Intrinsic and Rashba spin-orbit parameters of buckled germanene from its band energies

1. Model and spectrum

The system is a model germanene layer, a buckled honeycomb sheet whose two sublattices A and B lie at different heights. The site energies of A and B are taken equal, and spin-orbit terms that depend on the wave vector are left out. Near the valley τ = ±1 the Hamiltonian is

H = E0 + ħv(τσx kx + σy ky) + λI τσz sz + λR(τσx sy − σy sx).

The Pauli matrices σ act on the sublattice and the Pauli matrices s on the spin. The vector k is counted from the valley point K (for τ = −1, from K′), k is its length, and v > 0. The energy E0 is a common offset, λI the intrinsic and λR the Rashba parameter.

The four bands, the same in both valleys, are

E(μ,ν) = E0 + μλR + ν√[ħ²v²k² + (λR − μλI)²], with μ, ν = ±1.

For λI > 0, λR ≥ 0 and half filling (two of the four bands occupied), the gap is 2(λI − λR) if λR < λI, and zero if λR ≥ λI.

2. Problem

The following band energies were made for this exercise, in the form that photoemission from an electron-doped layer would give. They are counted from the Fermi level and rounded to whole meV.

At K:
E1 = −84 meV (twofold level)
E2 = −139 meV
E3 = −174 meV

At distance k = 0.20 1/nm from K:
Ea = −39 meV
Eb = −49 meV
Ec = −184 meV
Ed = −210 meV

Each of the seven energies has a standard error u = 1 meV, rounding included. The distance k has a standard error σk = 0.004 1/nm. All errors are independent and have zero mean. Find E0, λI, λR, v and the gap, with their standard errors.

3. Answer

The levels at K give three parameters by linear formulas:

E0 = (2E1 + E2 + E3)/4
λI = (2E1 − E2 − E3)/4
λR = (E2 − E3)/4

For the velocity, form the separations within each pair of bands of equal μ:

at K: G₊ = E1 − E2 and G₋ = E1 − E3
at k: D₊ = Ea − Ec and D₋ = Eb − Ed

Each pair gives a value of ħvk, and the two are averaged:

q₊ = ½√(D₊² − G₊²), q₋ = ½√(D₋² − G₋²), q = (q₊ + q₋)/2, v = q/(ħk).

The results, with one standard error, are

E0 = −120.25 ± 0.61 meV
λI = 36.25 ± 0.61 meV
λR = 8.75 ± 0.35 meV
gap = G₊ = 55.0 ± 1.4 meV
v = 5.08 × 10⁵ m/s, with a standard error of 1.1 × 10⁴ m/s

The gap lies 39 standard errors above zero, so the data place the layer in the regime λR < λI. The sign of λR cannot be found from these energies; λR ≥ 0 is a convention here.

4. Proof of the spectrum

Set E0 = 0. For τ = −1, conjugation with σy reverses σx and σz and keeps σy. It turns the Hamiltonian of that valley into the one for τ = +1 at the same k, so the spectra agree and τ = +1 suffices.

Let k make the angle θ with the x axis. The unitary matrix U = exp[−iθ(σz + sz)/2] rotates sublattice and spin matrices together. The terms σz sz and σx sy − σy sx are unchanged by this rotation, while U†(σx cosθ + σy sinθ)U = σx. The energies are therefore those of

H = ħvk σx + λI σz sz + λR(σx sy − σy sx).

Now define M = σx sy, which satisfies M² = 1. Since σxσz = −iσy and sy sz = i sx, the product is Mσz sz = σy sx. Hence

H = λR M + ħvk σx + (λI − λR M)σz sz.

M commutes with σx and with σz sz, so it commutes with H, and the eigenstates can be chosen so that M has a fixed value μ = ±1 in each. The matrices σx and σz sz anticommute, and the square of each is 1. Squaring removes the cross terms:

(H − λR M)² = ħ²v²k² + (λI − λR M)².

In the sector M = μ this gives (E − μλR)² = ħ²v²k² + (λI − μλR)². The last bracket equals (λR − μλI)² because μ² = 1. Each sector has two states. The trace of H − λR M within it vanishes, since σx, σz sz, Mσx = sy and Mσz sz = σy sx are all traceless. The two roots ν = ±1 therefore occur once each, which proves the spectrum.

For the gap, note that bands with ν = +1 rise with k and bands with ν = −1 fall. The extrema are at K. For λR < λI both upper bands start at λI, and the highest lower band starts at 2λR − λI. The difference is 2(λI − λR). For λR ≥ λI the upper band with μ = −1 and the lower band with μ = +1 both start at λI, while the other upper band starts no lower and the other lower band no higher. The gap is then zero.

5. Proof of the inversion

For real λI and λR of either sign, the levels at K are E0 + λI, twice, and E0 − λI ± 2λR. The data show three distinct levels with the twofold one on top. This requires λI > −λI + 2|λR|, hence λI > |λR|. Reversing the signs of λR and μ together leaves the list of bands unchanged, so the energies fix |λR| alone. With λR > 0,

E1 = E0 + λI, E2 = E0 − λI + 2λR, E3 = E0 − λI − 2λR.

Solving these three equations gives the linear formulas of section 3. It also gives G₊ = 2(λI − λR), which is the gap, and G₋ = 2(λI + λR).

At k > 0 the levels must be assigned to bands. Write S₊ and S₋ for the square roots with μ = +1 and μ = −1. Then

S₋ − S₊ = 4λI·λR/(S₊ + S₋) < 2λR,

because S₊ + S₋ exceeds its value 2λI at K. It follows that E(+,+) − E(−,+) = 2λR − (S₋ − S₊) is positive. So is E(+,−) − E(−,−) = 2λR + (S₋ − S₊). Since the bands with ν = +1 lie above those with ν = −1, the descending order is (+,+), (−,+), (+,−), (−,−). These are Ea, Eb, Ec, Ed.

The separations are thus D₊ = 2S₊ and D₋ = 2S₋. Subtracting the squares of the separations at K leaves D₊² − G₊² = D₋² − G₋² = 4ħ²v²k², which proves the formula for v.

6. How the errors carry through

For independent errors u, the variance of a linear combination is u² times the sum of its squared coefficients. The coefficients of (E1, E2, E3) are (2, 1, 1)/4 for E0, (2, −1, −1)/4 for λI and (0, 1, −1)/4 for λR. Therefore

σ(E0) = σ(λI) = (√6/4)u, σ(λR) = (√2/4)u, σ(gap) = √2 u.

The coefficient vectors of λI and λR are orthogonal, so the errors of these two parameters are uncorrelated.

For the velocity, differentiate q₊ to first order:

δq₊ = (D₊ δD₊ − G₊ δG₊)/(4q₊),

and likewise for q₋. Each separation has the variance 2u², which gives

σ²(q₊) = u²(D₊² + G₊²)/(8q₊²), σ²(q₋) = u²(D₋² + G₋²)/(8q₋²).

The two values share the reading E1, and their covariance is C = u² G₊G₋/(16q₊q₋). The mean then has

σ²(q) = [σ²(q₊) + σ²(q₋) + 2C]/4,

and the velocity has

(σv/v)² = (σ(q)/q)² + (σk/k)².

The energies contribute a relative error of 0.99 percent and the wave vector 2.0 percent. The wave vector thus sets the larger part of the error in v.

Two shared errors can be followed in the same way. A common shift of all energies changes E0 and leaves λI, λR and v as they are, because these depend on energy differences. A common factor 1 + ε in the energy scale multiplies λI, λR and v by 1 + ε.

An offset κ of the point taken as K changes the levels read there in second order. From √(m² + p²) − m ≤ p²/(2m), with p = ħvκ and m = λI − λR, each level there moves by at most ħ²v²κ²/[2(λI − λR)]. For κ = σk this bound is 0.033 meV, which is smaller than u.

7. Checks from the redundant data

Seven energies determine four parameters, so three independent comparisons remain. The readings at k give E0 and λR again, since the square roots cancel in the sums:

E0′ = (Ea + Eb + Ec + Ed)/4 = −120.50 meV
λR′ = (Ea + Ec − Eb − Ed)/4 = 9.00 meV

The differences E0′ − E0 and λR′ − λR have standard errors (√10/4)u and (√6/4)u. The third comparison is between q₊ = 67.08 meV and q₋ = 66.75 meV, whose difference has the variance σ²(q₊) + σ²(q₋) − 2C. All three differences are smaller than one standard error. The spectrum computed from the inferred parameters also reproduces each of the four readings at k to within u.

Does one set of parameters describe the readings both at K and away from it? The curves are the four bands E(μ,ν) against k for E0 = −120.25 meV, λI = 36.25 meV, λR = 8.75 meV and v = 5.08 × 10⁵ m/s, and the points are the seven readings. The curves meet the levels at K by construction and pass within u of all four readings at k = 0.20 1/nm; the two upper bands separate away from K, while the two lower ones draw closer.

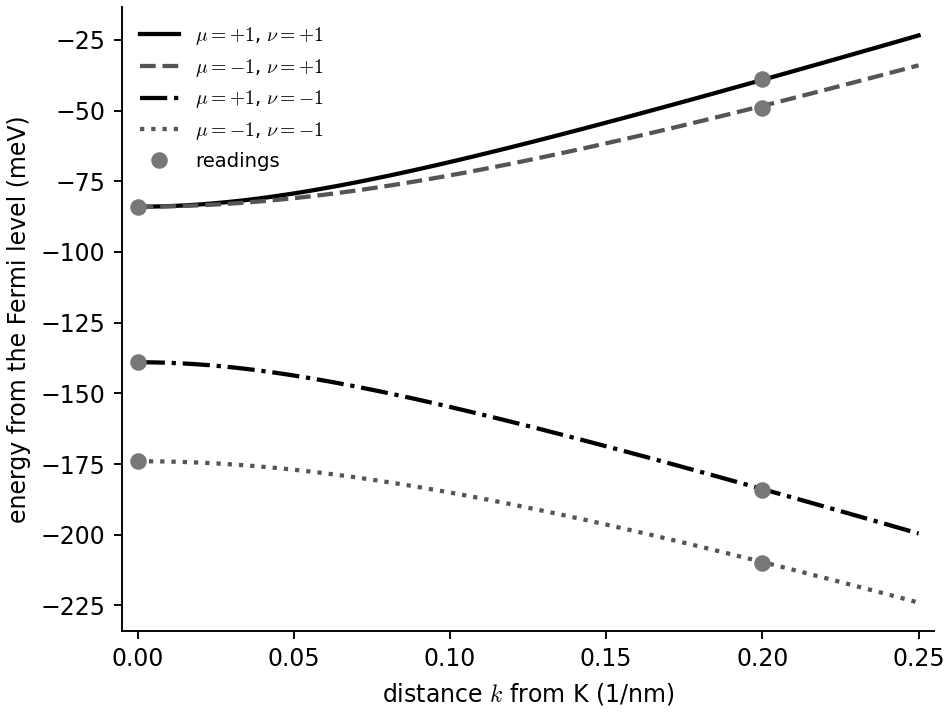

The readings at k could even supply λI without those at K, through D₋² − D₊² = 16λI·λR:

λI′ = (D₋² − D₊²)/(16λR′) = 34.0 meV.

First-order propagation gives

σ(λI′) = (u/λR′)√[(D₊² + D₋²)/32 + λI′²/4] = 4.7 meV.

This is 7.6 times the error of λI obtained at K. The loss arises because λI′ rests on a difference of two large squares divided by the small parameter λR′; the levels at K give λI by a linear formula with no such division.